Place one electron in a spin-unpolarized gas whose density $n$ rises to the right. Exchange keeps electrons of its own spin away, digging a hole $n_x=-ny/2$ around it. Exactly, $y$ is the square of the density matrix divided by $n^2$, so it is never negative, and the whole hole holds one electron. Here $y$ is instead expanded to second order in the reduced gradient $s=|\nabla n|/(2kn)$, with $k=(3\pi^2n)^{1/3}$. Let a sphere of radius $u$ grow around the electron and count what it encloses.

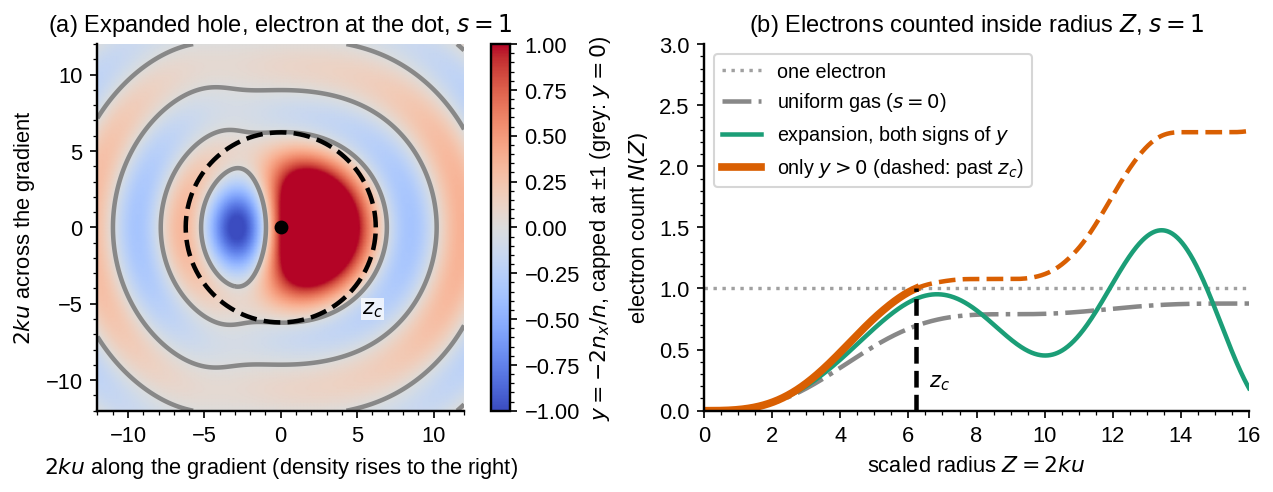

**First steps.** At the dot, $y=1$. Close by, the hole follows the density available to be pushed away:

$$y\approx \frac{n(\mathbf r+\mathbf u)}{n(\mathbf r)}\approx 1+s\mu Z,\qquad Z=2ku,$$

where $\mu$ is the cosine of the angle to the gradient. This makes the red lobe on the right. On the left, with $s=1$ and $\mu=-1$, the straight line reaches zero at $Z=1$. Compare that with the near edge of the blue oval in (a). A density cannot pass through zero like this; its truncated expansion can.

**Farther out.** The density matrix is a wave. Along a gradient its local wavevector changes, so its phase $ku$ gains an extra $\delta=s\mu Z^2/12$. The true $y$ keeps an envelope falling as $Z^{-4}$, but expanding in $\delta$ produces a term in $\delta^2\propto Z^4$, which cancels the decay. What remains are rings of undiminished strength, alternating in sign. The shell area grows as $Z^2$, so each ring carries more charge than the last, and the green count in (b) swings ever more widely. Every descent of that curve is a shell with net negative $y$, impossible for a real hole.

**Clipping.** Now set every negative $y$ to zero. The orange count can only climb or pause. To see why it pauses, trace a circle of radius 8.5 in (a) and note the colour all the way round: there is nothing left to add, and (b) is flat at that radius. The next red ring starts another climb. Without the blue rings to cancel the red ones, the count has no ceiling, so the sphere must be stopped at one electron, at radius $z_c$.

**At the edge.** Read $z_c$ from (b), square it and divide by 12. The extra phase along the gradient is slightly more than 3 rad, about half a turn, whereas the expansion needs $|\delta|\ll1$. The gradient series therefore shapes the hole near the electron, but the edge is set by positivity and the count of one.

That edge also depends on bookkeeping. Second derivatives of the density were removed by integration by parts, which preserves the system average but not the local map, and the term linear in $s$ was kept. Dropping it would leave the unclipped energy unchanged, yet move $z_c$ to 9.91.